\section*{Average rate against scallop depth in time-multiplexed deep silicon etching}

\subsection*{Model and result}

One cycle consists of polymer deposition, breakthrough of the polymer on the via floor, silicon etching, and the dead intervals lost in switching. Premises:
\begin{itemize}
\item[(P1)] During the silicon etch step the floor recedes at a constant rate $E>0$, the same at every via depth. At all other times it stands still.
\item[(P2)] Deposition and breakthrough together take $b$ times the silicon etch time of the same cycle, $b\ge 0$.
\item[(P3)] The dead intervals of one cycle add up to a fixed time $t_0>0$, whatever the length of the other steps.
\item[(P4)] A cycle of etch depth $p$ leaves a scallop of depth $h=cp$, with constant $c>0$. Scallop depth is measured horizontally, from crest to valley of the sidewall.
\end{itemize}
The average rate $R$ is the floor depth gained in a whole number of cycles, divided by the time they take. The result is
\begin{equation}
R(h)=\frac{E\,h}{(1+b)\,h+c\,E\,t_0}.
\label{eq:R}
\end{equation}

\subsection*{Derivation A: timetable of a repeated cycle}

Let all cycles be identical, each with scallop depth $h$. By (P4) the etch depth per cycle is $p=h/c$. By (P1) it is also the time integral of the floor velocity over the etch step of length $t_e$:
\begin{equation}
p=\int_0^{t_e}E\,dt=E\,t_e
\quad\Rightarrow\quad
t_e=\frac{h}{cE}.
\end{equation}
By (P2) and (P3) the cycle lasts
\begin{equation}
T=t_e+b\,t_e+t_0=\frac{(1+b)\,h}{cE}+t_0 .
\end{equation}
After $N$ cycles the depth is $Np$ and the elapsed time is $NT$. The number $N$ cancels:
\begin{equation}
R=\frac{Np}{NT}=\frac{h/c}{(1+b)h/(cE)+t_0}.
\end{equation}
Multiplying numerator and denominator by $cE$ gives \eqref{eq:R}.

\subsection*{Derivation B: highest rate under a scallop ceiling}

Now let $h$ be a ceiling. Cycle $i$ may have any etch depth $0\le p_i\le p_m$, with $p_m=h/c$, and the cycles may differ. The highest average rate is sought by testing a trial rate $\lambda>0$.

Cycle $i$ lasts $\tau_i=(1+b)p_i/E+t_0$. A schedule has an average rate above, equal to or below $\lambda$ according to the sign of
\begin{equation}
\sum_i\left(p_i-\lambda\tau_i\right)=\sum_i g_\lambda(p_i),
\qquad
g_\lambda(p)=\left[1-\frac{\lambda(1+b)}{E}\right]p-\lambda t_0 .
\end{equation}

\emph{Case 1:} $\lambda\ge E/(1+b)$. The bracket is zero or negative, so $g_\lambda(p)\le-\lambda t_0<0$ for every cycle. No schedule reaches such a rate.

\emph{Case 2:} $0<\lambda<E/(1+b)$. The bracket is positive, so $g_\lambda$ increases with $p$ and is largest at $p=p_m$:
\begin{equation}
G(\lambda)=g_\lambda(p_m)=\frac{h}{c}-\lambda\left[\frac{(1+b)h}{cE}+t_0\right].
\end{equation}
$G$ decreases strictly with $\lambda$ and has one zero,
\begin{equation}
\lambda^*=\frac{E\,h}{(1+b)h+cEt_0}<\frac{E}{1+b},
\end{equation}
which lies inside the range of this case.

At $\lambda=\lambda^*$ every term satisfies $g_{\lambda^*}(p_i)\le G(\lambda^*)=0$. The sum is therefore zero or negative, and no admissible schedule is faster than $\lambda^*$. If every $p_i=p_m$, each term is zero and the rate equals $\lambda^*$. Hence the highest rate is $R(h)=\lambda^*$, which is \eqref{eq:R}.

The same calculation gives the cost of a shallower cycle. Inserting $\lambda=R(h)$ yields
\begin{equation}
g_R(p)=-R\,t_0\left(1-\frac{p}{p_m}\right).
\label{eq:slack}
\end{equation}
Each cycle with $p<p_m$ thus puts the via behind the depth $R\tau$ that the fastest schedule gains in the same time $\tau$.

\subsection*{What each route assumes}

Both routes use (P1)--(P4). They differ as follows.
\begin{itemize}
\item \textbf{Route A} assumes identical cycles and takes $h$ as the scallop depth that every cycle produces. It compares no schedules, and it yields the rate of one given recipe.
\item \textbf{Route B} allows unequal cycles and takes $h$ as an upper limit for each scallop. It needs the same $E$, $b$, $c$ and $t_0$ in every cycle, and (P4) must hold cycle by cycle. It yields the highest rate that the limit permits, and it shows that equal cycles at the limit attain it.
\end{itemize}

\subsection*{Limits of the formula}

Define
\begin{equation}
R_\infty=\frac{E}{1+b},\qquad
h^*=\frac{cEt_0}{1+b}
\quad\Rightarrow\quad
R=R_\infty\,\frac{h}{h+h^*}.
\label{eq:scaled}
\end{equation}
\begin{itemize}
\item For $h\gg h^*$, $R\to R_\infty$. Dead time drops out.
\item At $h=h^*$, $R=R_\infty/2$.
\item For $h\ll h^*$, expansion in $h$ gives
\begin{equation}
R=\frac{h}{c\,t_0}-\frac{(1+b)\,h^2}{c^2E\,t_0^2}+\dots
\end{equation}
The rate falls to zero in proportion to $h$. The leading term does not contain $E$: each cycle then takes nearly $t_0$ and gains $h/c$. This term exceeds $R$ by the factor $1+h/h^*$.
\end{itemize}
The logarithmic slope follows from \eqref{eq:scaled}:
\begin{equation}
\frac{d\ln R}{d\ln h}=\frac{h^*}{h+h^*}=\frac{t_0}{T}.
\label{eq:slope}
\end{equation}
The last equality uses $T=p/R=h/(cR)$ and $h^*=c\,t_0R_\infty$. The dead share of the cycle is therefore the fractional loss of rate per small fractional reduction of scallop depth.

The full rate is compared with its two limits, $h/(c\,t_0)$ for shallow scallops and $R_\infty$ for deep ones, all in units of $R_\infty$ and plotted against $h/h^*$ at fixed $E$, $b$, $c$ and $t_0$. The limits cross at $h=h^*$, where the full rate is half of either. On these logarithmic axes the slope of the full curve is the dead share $t_0/T$, which falls from near 1 on the left to near 0 on the right.

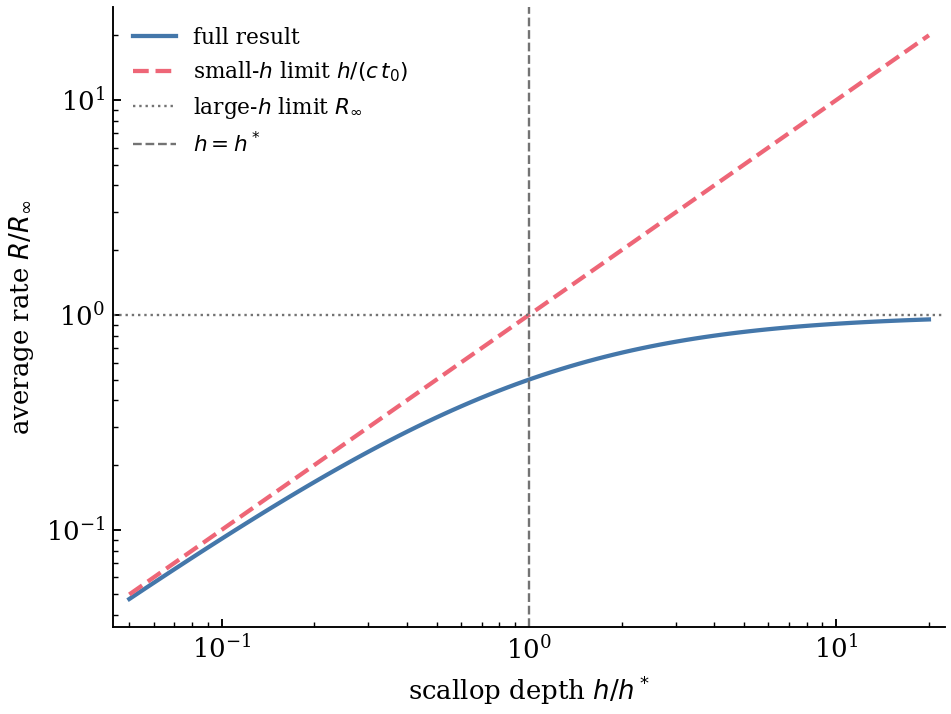

\subsection*{Worked case: via sidewall before liner deposition}

A via of depth 50 $\mu$m may have scallops of at most 50 nm when liner deposition starts. The model parameters are assumed: $E=$ 100 nm/s, $b=$ 0.8, $c=$ 0.2, $t_0=$ 1 s. All rates and times below are those of this model.

\begin{enumerate}
\item Etch depth per cycle: $p_m=h/c=$ 250 nm.
\item Silicon etch time per cycle: $t_e=p_m/E=$ 2.50 s.
\item Cycle time: $T=(1+b)t_e+t_0=$ 5.50 s.
\item Average rate: $R=p_m/T=$ 45.5 nm/s, against $R_\infty=$ 55.6 nm/s.
\item Number of cycles: 200. Total time: 1100 s.
\end{enumerate}

The half-rate scallop depth is $h^*=$ 11.1 nm. Tighter ceilings give:

\begin{center}
\begin{tabular}{rrrrr}
$h$ (nm) & $T$ (s) & $R$ (nm/s) & $R/R_\infty$ & time for the via (s)\\
\hline
50 & 5.50 & 45.5 & 0.818 & 1100\\
25 & 3.25 & 38.5 & 0.692 & 1300\\
10 & 1.90 & 26.3 & 0.474 & 1900\\
5 & 1.45 & 17.2 & 0.310 & 2900\\
\end{tabular}
\end{center}

\textbf{Unequal cycles.} Let cycles of depth $p_m$ and $p_m/2$ alternate. The deepest scallop is still 50 nm, but the rate drops to 42.9 nm/s. By \eqref{eq:slack} each pair falls short by $Rt_0/2=$ 22.7 nm.

\textbf{Rate target.} Let the required rate be $fR_\infty$ with $f=$ 0.9. Solving \eqref{eq:scaled} for $h$ gives
\begin{equation}
h=\frac{f}{1-f}\,h^* ,
\end{equation}
here 100 nm, which breaks the ceiling. With $h$ held at the ceiling and $E$, $b$ and $c$ unchanged, the same equation solved for the dead time gives
\begin{equation}
t_0=\frac{(1-f)(1+b)\,h}{f\,c\,E},
\end{equation}
here 0.500 s. Shorter switching then meets both the rate target and the scallop limit.